\section*{Barrier-free spontaneous closure of a wavy interface}

\textbf{Student:} A closed interface gains the work of adhesion $W$ per area and pays elastic energy. If the gain exceeds the cost, why should closure need a further condition?

\textbf{Lecturer:} Because that balance compares two end states, while the contact has to pass through all widths in between. Take the undeformed gap
\begin{equation}
g_0(x)=h(1-\cos kx),\qquad k=\frac{2\pi}{L},
\end{equation}
so $h$ is half the peak-to-valley height. The claim is that, at zero load, the energy falls all the way from first touch to full closure if
\begin{equation}
h^2<h_c^2=\frac{32\,WL}{3\sqrt3\,\pi^2E^*}.
\end{equation}

\textbf{Student:} Which model is this, and what is $E^*$?

\textbf{Lecturer:} Two isotropic, linear elastic half-spaces in plane strain, with small slopes and no friction. Pressure is positive in compression. In the JKR limit the range of attraction goes to zero at fixed $W$, so open gaps carry no traction. They also hold no gas pressure. With $M_i=E_i/(1-\nu_i^2)$,
\begin{equation}
\frac1{E^*}=\frac1{M_1}+\frac1{M_2}.
\end{equation}
For a surface pressure $p_0\cos kx$ on one body, with depth $y$, the Airy function $(p_0/k^2)(1+ky)e^{-ky}\cos kx$ gives zero shear traction and
\begin{equation}
\sigma_{yy}=-p_0(1+ky)e^{-ky}\cos kx,\qquad
\sigma_{xx}=-p_0(1-ky)e^{-ky}\cos kx.
\end{equation}
Integrating the strain $\varepsilon_{yy}$ over depth gives the inward displacement $2p_0\cos kx/(kM_i)$, since the $\sigma_{xx}$ term integrates to zero. The two bodies together yield
\begin{equation}
u=\frac{2p_0}{kE^*}\cos kx .
\end{equation}
Full closure needs $u=h\cos kx$, hence the pressure amplitude
\begin{equation}
p^*=\frac{\pi E^*h}{L}.
\end{equation}
Its elastic energy per area is $p^*h/4$. Closed therefore lies below separated if $h^2<h_e^2=4WL/(\pi E^*)$. That is the energy criterion you had in mind.

\subsection*{First derivation: the edge of the contact}

\textbf{Student:} Then show me what happens at an intermediate width.

\textbf{Lecturer:} Let each period hold one contact strip $|x|<a$, centred on a crest. Write $X=\pi z/L$ with $z=x+iy$, and $\psi=\pi a/L$, $s=\sin\psi$. A harmonic $p_n\cos nkx$ corresponds to $p_ne^{inkz}$, so the zero-load pressure and the slope of $u$ are boundary values of one function, analytic for $y>0$ and vanishing as $y\to\infty$:
\begin{equation}
F=p-\frac{iE^*}{2}\,u'(x).
\end{equation}
In contact $u=h\cos kx+\text{const}$, so $\operatorname{Im}F=p^*\sin kx$. In the gap $\operatorname{Re}F=0$. The solution is
\begin{equation}
F=p^*\left[i\sin2X+\frac{\cos X\,(s^2-2\sin^2X)}{S}\right],\qquad S=\sqrt{s^2-\sin^2X},
\end{equation}
with $S>0$ in the strip around $x=0$.

\textbf{Student:} You have guessed it. Does it decay?

\textbf{Lecturer:} Put $r=e^{2iX}$, which goes to zero as $y\to\infty$. The second term in the bracket is
\begin{equation}
\frac{(1+r)\left[(1-r)^2+2s^2r\right]}{2r\sqrt{(1-r)^2+4s^2r}}=\frac1{2r}+O(r),
\end{equation}
and $i\sin2X=(r-1/r)/2$ cancels the growing part. The boundary conditions hold because $S$ is real in contact and imaginary in the gap. One could add a multiple of $\cos X/S$, the homogeneous solution with the same edge singularity, but it tends to a nonzero constant as $y\to\infty$. That constant is a mean pressure, which zero load forbids.

\textbf{Student:} And the surfaces do not interpenetrate in the gap?

\textbf{Lecturer:} The deformed gap $g$ has slope $g'=hk\sin kx+u'$. For $a<x<L/2$ this becomes
\begin{equation}
g'=\frac{2p^*}{E^*}\,\frac{\cos X\,(2\sin^2X-s^2)}{\sqrt{\sin^2X-s^2}}>0 ,
\end{equation}
so the gap opens steadily from the edge to the trough. Just inside the edge, at distance $\rho$, the tension is $K/\sqrt{2\pi\rho}$. Expanding $S^2\simeq(\pi\rho/L)\sin2\psi$ gives
\begin{equation}
K^2=p^{*2}L\sin^3\psi\cos\psi .
\end{equation}
Just outside, $g'=(K/E^*)\sqrt{2/(\pi\rho)}$, so $g=(K/E^*)\sqrt{8\rho/\pi}$. Moving the edge by $\Delta$ then costs, per unit advance, the closure work
\begin{equation}
G=\frac1{2\Delta}\int_0^\Delta\frac{K}{\sqrt{2\pi\rho}}\,
\frac{K}{E^*}\sqrt{\frac{8(\Delta-\rho)}{\pi}}\,d\rho=\frac{K^2}{2E^*},
\end{equation}
because $\int_0^\Delta\sqrt{(\Delta-\rho)/\rho}\,d\rho=\pi\Delta/2$.

\textbf{Student:} So the edge advances when $W>G$.

\textbf{Lecturer:} Yes, and it has to do so at each width. The derivative of $\sin^3\psi\cos\psi$ is $\sin^2\psi\,(3\cos^2\psi-\sin^2\psi)$, which vanishes inside the interval at $\tan\psi=\sqrt3$, or $\psi=\pi/3$. The maximum is $3\sqrt3/16$, so
\begin{equation}
W>G_{\max}=\frac{3\sqrt3}{32}\,\frac{p^{*2}L}{E^*}
=\frac{3\sqrt3\,\pi^2E^*h^2}{32\,L},
\end{equation}
which is the stated bound on $h^2$. The hardest width is $2a=2L/3$. At first touch and near full closure $G$ tends to zero.

\subsection*{Second derivation: the energy of the whole period}

\textbf{Student:} That rests on a singular stress at one point. Can you get the bound without it?

\textbf{Lecturer:} Compute the total energy instead. Summing the harmonic responses with $\ln|2\sin(t/2)|=-\sum_{n\ge1}\cos(nt)/n$ gives, on the surface,
\begin{equation}
u(x)=-\frac{2}{\pi E^*}\int_{-a}^{a}p(x')\ln\left|2\sin\frac{\pi(x-x')}{L}\right|dx'.
\end{equation}
For an even pressure, pair $x'$ with $-x'$. The kernel on $0<x'<a$ is then $\ln|4(\sin^2X-\sin^2X')|$. Now substitute $\sin X=s\sin\varphi$ and define the load density $q$ by $p\,dx=q\,d\varphi$. The kernel splits into
\begin{equation}
\ln s^2+\ln|2\cos2\varphi'-2\cos2\varphi|
=\ln s^2-2\sum_{n\ge1}\frac{\cos2n\varphi\,\cos2n\varphi'}{n}.
\end{equation}

\textbf{Student:} So each cosine in $q$ produces the same cosine in $u$?

\textbf{Lecturer:} Exactly: for $n\ge1$, $q_n\cos2n\varphi$ produces $(q_n/nE^*)\cos2n\varphi$. The required shape is also simple, since
\begin{equation}
h\cos kx=h\cos^2\psi+hs^2\cos2\varphi .
\end{equation}
Zero load removes the uniform part of $q$, and matching the one remaining cosine gives
\begin{equation}
q=E^*hs^2\cos2\varphi,\qquad u=hs^2\cos2\varphi .
\end{equation}
The elastic energy per period, per unit length along the crests, is
\begin{equation}
U=\frac12\int_{-a}^{a}pu\,dx=\int_0^{\pi/2}qu\,d\varphi=\frac{\pi}{4}E^*h^2\sin^4\psi .
\end{equation}
Contact of width $2a=2L\psi/\pi$ releases $2aW$, so the total energy is
\begin{equation}
\Pi(\psi)=\frac{\pi}{4}E^*h^2\sin^4\psi-\frac{2WL}{\pi}\psi .
\end{equation}

\textbf{Student:} And no barrier means that $\Pi$ decreases throughout.

\textbf{Lecturer:} Its slope is
\begin{equation}
\frac{d\Pi}{d\psi}=\pi E^*h^2\sin^3\psi\cos\psi-\frac{2WL}{\pi}.
\end{equation}
The inequality of arithmetic and geometric means, applied to three copies of $\sin^2\psi/3$ and one of $\cos^2\psi$, gives
\begin{equation}
\sin^6\psi\cos^2\psi\le27\left(\frac14\right)^4,\qquad
\sin^3\psi\cos\psi\le\frac{3\sqrt3}{16}.
\end{equation}
The slope is negative at each width if $3\sqrt3\,\pi E^*h^2/16<2WL/\pi$, which is again $h^2<h_c^2$. At equality the slope touches zero at $\psi=\pi/3$: there is still no barrier, but the driving force vanishes there.

\subsection*{Silicon on sapphire}

\textbf{Student:} Put numbers in. Silicon and sapphire are not isotropic.

\textbf{Lecturer:} So I replace each crystal by an isotropic solid with its Voigt-averaged bulk modulus $B$ and shear modulus $\mu$. For silicon
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,
\end{equation}
and for sapphire, with $C_{66}=(C_{11}-C_{12})/2$,
\begin{align}
B&=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}9,\\
\mu&=\frac{2C_{11}+C_{33}-C_{12}-2C_{13}}{15}+\frac{2C_{44}+C_{66}}5 .
\end{align}
In both cases $M=4\mu(3B+\mu)/(3B+4\mu)$. The compiled constants, in GPa, are:

\begin{center}
\begin{tabular}{lccccc}
 & $C_{11}$ & $C_{12}$ & $C_{44}$ & $C_{33}$ & $C_{13}$\\
Si & 165.64 & 63.94 & 79.51 & -- & --\\
Al$_2$O$_3$ & 497.4 & 162.8 & 146.8 & 500.9 & 116
\end{tabular}
\end{center}

The sapphire $C_{11}$ is from Zhong-Li Liu 2023, the others from Oses 2018. They give $M=$ 174~GPa for silicon, 431~GPa for sapphire and $E^*=$ 124~GPa. For a wavelength of 5000~nm and an assumed work of adhesion of 0.1~J/m$^2$ for the activated surfaces, the model gives
\begin{equation}
h_c=\text{1.59~nm},\qquad h_e=\text{2.27~nm}.
\end{equation}
The ratio of the squares does not depend on the materials:
\begin{equation}
\frac{h_c^2}{h_e^2}=\frac{8}{3\sqrt3\,\pi}=\text{0.490}.
\end{equation}

\textbf{Student:} Suppose $h$ lies between the two. Closed is below separated, so surely the interface wants to close?

\textbf{Lecturer:} Try an assumed amplitude of 2~nm. The slope of $\Pi$ vanishes twice. Starting from first touch, the contact stops at the first zero, where it covers a fraction 0.445 of the area. The second zero, at a fraction 0.859, is the top of a barrier of 0.0158~J/m$^2$, measured from the stopping point. Relative to separated surfaces, the energy per area is −0.0311~J/m$^2$ at the stopping point and −0.0221~J/m$^2$ when closed. Partial contact is the lower state here, so the energy criterion does not even establish that closure is preferred to partial contact.

The curve for $h=h_c$ never rises; it only levels off at a contact fraction of 2/3. Plotted is the energy per area $\Pi/L$ against the contact fraction $2a/L$ for three amplitudes, with $L=$ 5000~nm, $W=$ 0.1~J/m$^2$ and the silicon–sapphire $E^*$ held fixed. At $h=$ 2~nm and at $h=h_e$ the energy instead passes through a minimum and then a barrier, and at $h_e$ the closed end is just level with separated surfaces.

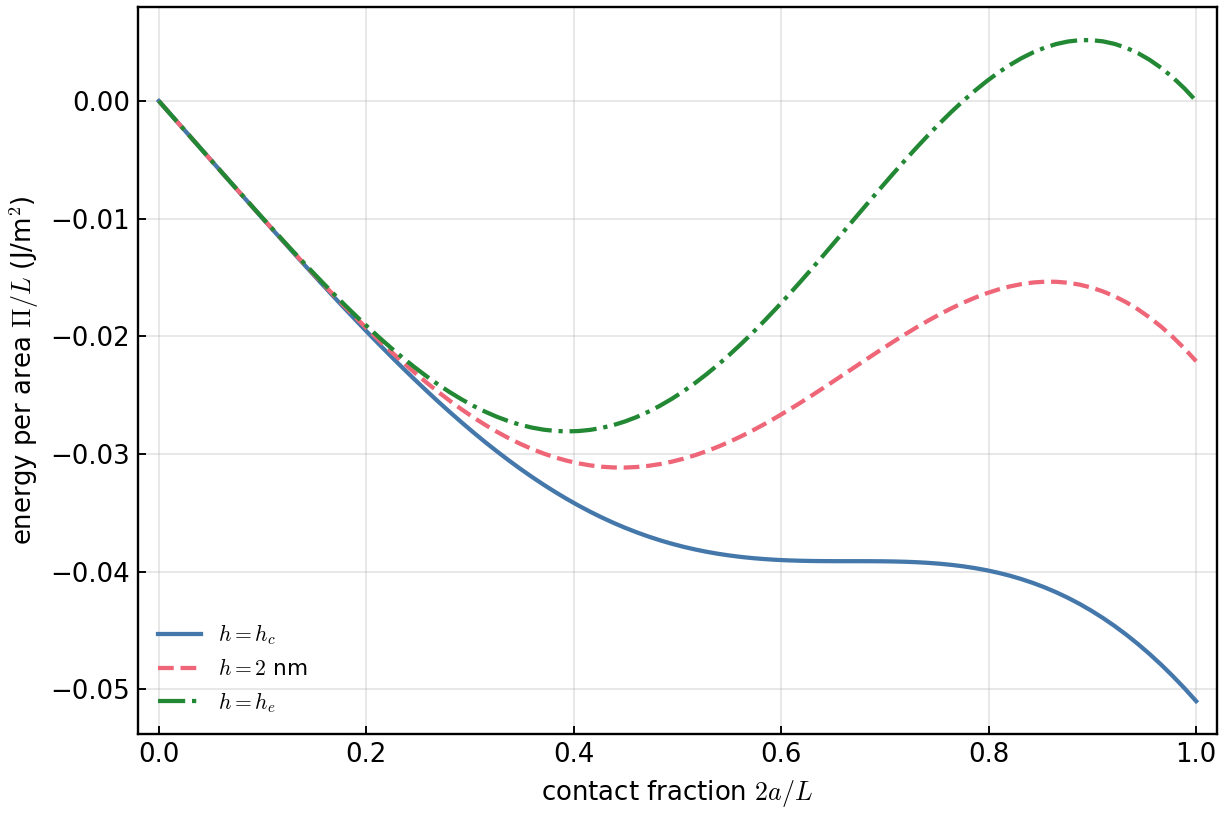

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two derivations share?

\textbf{Lecturer:} Both use the half-space model stated at the start, the JKR limit, zero mean pressure, and equal straight strips centred on the crests, in elastic equilibrium at each width. Below $h_c$ this family supplies a downhill path. Above $h_c$, the barrier computed is the barrier within this family.

\textbf{Student:} And where do they differ?

\textbf{Lecturer:} The first assumes that the square-root edge field governs an infinitesimal advance, and compares its closure work with $W$. It needs no total energy. The second assumes a finite elastic energy for the whole period and a reversible gain $W$ per contact area. It needs no stress intensity. They meet in the identity
\begin{equation}
\frac{dU}{d(2a)}=\frac{\pi^2E^*h^2}{2L}\sin^3\psi\cos\psi=G,
\end{equation}
whose left side comes from the second route and whose right side comes from the first.